# Reaction and supply in series: one cell at the crack tip

## The model

Consider a crack in a brittle film that advances when water reacts with strained bonds at its front. The film sits in a chamber at temperature $T$, where water vapour is an ideal gas of partial pressure $p$ and number density $c_0=p/k_BT$. The energy release rate $G$ is held fixed. The crack plane is crossed by $N$ bonds per unit area, and breaking one bond consumes $n$ molecules. We take the reaction to be irreversible and allow no other way of breaking bonds.

Follow a straight segment of the front of width $w$. Since $n$ molecules open an area $1/N$, each consumed molecule is counted as an advance

$$\ell=\frac{1}{nNw}.$$

The model has a single site: a cell of fixed volume $\Omega$ that travels with the tip and holds $m=0,1,2,\dots$ independent molecules. Three random events change $m$.

| Event | Change of $m$ | Rate | Advance |
|---|---|---|---|
| Entry from the chamber | $+1$ | $a$ | $0$ |
| Escape to the chamber | $-1$ | $b\,m$ | $0$ |
| Reaction | $-1$ | $r(G)\,m$ | $\ell$ |

We write the entry rate as $a=gwc_0$, which defines the conductance $g$ of the supply path per unit front length, in m²/s. Without reaction, entry and escape balance at a mean occupancy $a/b$. We require the cell then to have the chamber density, $a/b=c_0\Omega$, which fixes

$$b=\frac{gw}{\Omega}.$$

## Solution in closed form

Let $P_m(t)$ be the probability of finding $m$ molecules, with $P_{-1}=0$, and put $\lambda=b+r$. The master equation is

$$\frac{dP_m}{dt}=a\,(P_{m-1}-P_m)+\lambda\,[(m+1)P_{m+1}-mP_m].\tag{1}$$

Multiply by $m$ and sum. The first term gives $a$. The second gives $\lambda\langle m(m-1)-m^2\rangle=-\lambda\mu$, where $\mu=\langle m\rangle$. The second moment cancels, and the mean obeys a closed equation:

$$\frac{d\mu}{dt}=a-\lambda\mu,\qquad \mu(t)=\mu_s+[\mu(0)-\mu_s]\,e^{-\lambda t},\qquad \mu_s=\frac{a}{b+r}.\tag{2}$$

The Poisson distribution $P_m=e^{-\mu}\mu^m/m!$ with this mean solves Eq. (1). Indeed, it satisfies $mP_m=\mu P_{m-1}$, so the right side becomes $(a-\lambda\mu)(P_{m-1}-P_m)$, while the left side is $(d\mu/dt)(P_{m-1}-P_m)$. The steady state is therefore Poissonian with mean $\mu_s$.

Reactions occur at the mean rate $r\mu$, so the mean crack velocity is $v=\ell r\mu$. In the steady state,

$$v=\ell\,a\,\frac{r}{b+r}.\tag{3}$$

The three factors are the advance per molecule, the rate of entry, and the probability that a molecule in the cell reacts before it escapes.

Define the tip density and the kinetic coefficient, the latter in m⁴/s, by

$$c_{\rm tip}=\frac{\mu}{\Omega},\qquad k(G)=\ell\,\Omega\,r(G),$$

so that $v=k\,c_{\rm tip}$. The reciprocal of Eq. (3) is $b/(\ell ar)+1/(\ell a)$. With $\ell ar/b=kc_0$ and $\ell a=gc_0/(nN)$, this is the **series law**

$$\boxed{\frac1v=\frac{1}{k(G)\,c_0}+\frac{nN}{g\,c_0}}\tag{4}$$

The two terms are the reciprocals of the reaction-limited velocity $v_R=kc_0$ and the transport-limited velocity $v_T=gc_0/(nN)$. Their ratio is the Damköhler number,

$$\mathrm{Da}=\frac{v_R}{v_T}=\frac{r}{b}=\frac{nNk}{g},\qquad \frac{c_{\rm tip}}{c_0}=\frac{1}{1+\mathrm{Da}},\qquad \frac{v}{v_T}=\frac{\mathrm{Da}}{1+\mathrm{Da}}.\tag{5}$$

As $\mathrm{Da}\to0$, the tip density approaches $c_0$ and $v/v_R\to1$. As $\mathrm{Da}\to\infty$, every entering molecule reacts, the cell empties and $v/v_T\to1$.

## Dependence on load

Take $g$ independent of $G$, and let the activation barrier of the reaction fall linearly with $G$. At fixed temperature the Arrhenius law then gives $r=r_0e^{G/G_s}$, with constants $r_0$ and $G_s$. Equation (5) becomes

$$v=\frac{v_T}{1+e^{-(G-G^*)/G_s}},\qquad G^*=G_s\ln\frac{b}{r_0}.\tag{6}$$

The velocity rises exponentially at low load, reaches $v_T/2$ at $G^*$, and approaches the plateau $v_T$. It climbs from $v_T/10$ to $9v_T/10$ over an interval $\Delta G=G_s\ln 81$.

Neither $b$ nor $r$ contains $c_0$. Drying the chamber thus lowers the whole curve in proportion to $p$ and leaves $G^*$ unchanged.

## A model organosilicate film in a dry chamber

Let the chamber be at $T=$ 300 K with a residual water pressure $p=$ 1 Pa, so that $c_0=$ 2.41 × 10²⁰ m⁻³. The film is represented by the following assumed parameters, and the results belong to this model film.

- Bonds: $N=$ 2 nm⁻² and $n=$ 1.
- Cell: $w=$ 1 nm and $\Omega=$ 4 nm³.
- Kinetics: $r_0=$ 10 s⁻¹ and $G_s=$ 0.15 J/m².
- Supply path: a uniform slit of opening $h=$ 2 nm and fixed length $L=$ 500 nm, with water diffusivity $D=$ 0.4 mm²/s.

For steady diffusion through the slit, Fick's law gives $g=Dh/L=$ 1.60 × 10⁻⁹ m²/s. The advance per molecule is $\ell=$ 0.500 nm, and the rates are $a=$ 386 s⁻¹ and $b=$ 4.00 × 10⁸ s⁻¹. The plateau lies at $v_T=$ 193 nm/s, the crossover at $G^*=$ 2.63 J/m², and its width is $\Delta G=$ 0.659 J/m².

| $G$ (J/m²) | $\mathrm{Da}$ | $c_{\rm tip}/c_0$ | $v_R$ (nm/s) | $v$ (nm/s) |
|---|---|---|---|---|
| 1.5 | 5.51 × 10⁻⁴ | 0.999 | 0.106 | 0.106 |
| 2.0 | 0.0154 | 0.985 | 2.98 | 2.94 |
| 2.5 | 0.433 | 0.698 | 83.6 | 58.3 |
| 3.0 | 12.1 | 0.0762 | 2340 | 178 |
| 3.5 | 340 | 0.00293 | 6.57 × 10⁴ | 193 |

Between the last two rows, $v_R$ grows by a factor of 28.0 while $v$ grows by a factor of 1.08: the fall in tip density offsets most of the faster kinetics.

The steady velocity $v$ of the model film is plotted on a logarithmic scale against $G$, at $T=$ 300 K and two water pressures. At $p=$ 1 Pa it follows the reaction-limited line $v_R$ at low load, bends away around $G^*=$ 2.63 J/m², and levels off at $v_T=$ 193 nm/s. Drying the chamber to 0.1 Pa lowers the whole curve in proportion to $p$ and leaves the crossover at the same load.

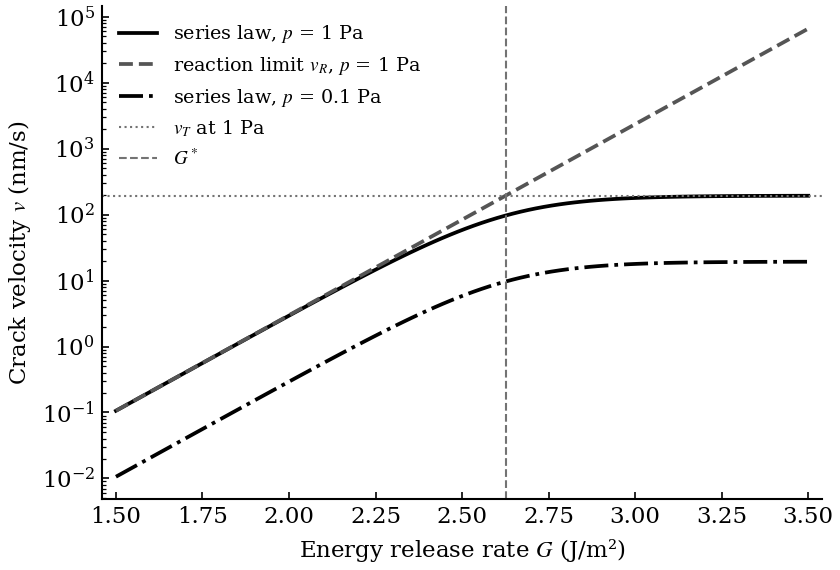

The mean occupancy $\mu_s$ is below $c_0\Omega=$ 9.66 × 10⁻⁷, so the cell is empty most of the time. The density $c_{\rm tip}$ is an average over brief visits of single molecules. Equation (4) holds nonetheless, because its derivation placed no condition on the size of $\mu_s$.

Since $v<v_T$ at every load, the mean steady advance during a hold of duration $t_h=$ 600 s is less than $v_Tt_h=$ 0.116 mm. To keep it below $\delta=$ 100 nm whatever the value of $G$, it suffices that

$$p\le\frac{nNk_BT\,\delta}{g\,t_h},$$

which is 8.63 × 10⁻⁴ Pa for the model film.

## Comparison with the general statement

The general law rests on three premises: first-order kinetics $v=k(G)c_{\rm tip}$, a supply $g(c_0-c_{\rm tip})$ per unit front length, and a steady balance of supply and consumption,

$$g\,(c_0-c_{\rm tip})=nNv.\tag{7}$$

Substituting $c_{\rm tip}=v/k$ and dividing by $gc_0v$ gives Eq. (4). The one-cell model realises each premise.

**Steady balance.** In terms of densities, Eq. (2) reads

$$\frac{\Omega}{w}\frac{dc_{\rm tip}}{dt}=g\,(c_0-c_{\rm tip})-nNv.$$

This is Eq. (7) with a storage term. At given $k$ and $g$, the cell volume drops out of the steady velocity but sets the relaxation time of the cell, $1/\lambda=\Omega/[w(g+nNk)]$. 

**Linear supply.** Replace the single link to the chamber by a chain of cells joined by conductances $g_j$, with no consumption on the way. In the steady state the same flux $nNv$ passes through each link, and the density drops $nNv/g_j$ add. Equation (4) follows again, with $1/g=\sum_j1/g_j$. One cell therefore reproduces the steady velocity of any such chain.

The series law holds at each $G$ even if $g$ depends on load, but the plateau needs the further premise of constant $g$. Differentiating Eq. (4) gives

$$\frac{d\ln v}{dG}=\frac{1}{1+\mathrm{Da}}\,\frac{d\ln k}{dG}+\frac{\mathrm{Da}}{1+\mathrm{Da}}\,\frac{d\ln g}{dG}.\tag{8}$$

For a slit with $h\propto G^{1/2}$ and $D\propto h$, for example, $g\propto G$, and the transport-limited branch rises in proportion to $G$.

**Independent molecules.** Suppose that the cell can hold at most one molecule, so that entry is blocked while it is occupied. The steady balance $aP_0=(b+r)P_1$ with $P_0+P_1=1$ gives $P_1=a/(a+b+r)$. With $c_{\rm tip}=P_1/\Omega$, the kinetics remain first order, $v'=\ell rP_1=k\,c_{\rm tip}$, but blocking changes the supply per unit front length to $g\,[c_0(1-\Omega c_{\rm tip})-c_{\rm tip}]$. Equating this supply to $nNv'$ gives

$$\frac{1}{v'}=\frac{1}{kc_0}+\frac{nN}{gc_0}+\frac{1}{\ell r}.\tag{9}$$

The added term does not contain $c_0$, so $v'$ is no longer proportional to the water pressure. The two-term law of the one-cell model thus depends on the independence of the molecules. Dividing Eq. (3) by $v'$ gives $v/v'=1+\mu_s$. For the model film in the dry chamber, $v/v'-1$ is therefore less than 9.66 × 10⁻⁷ at every load.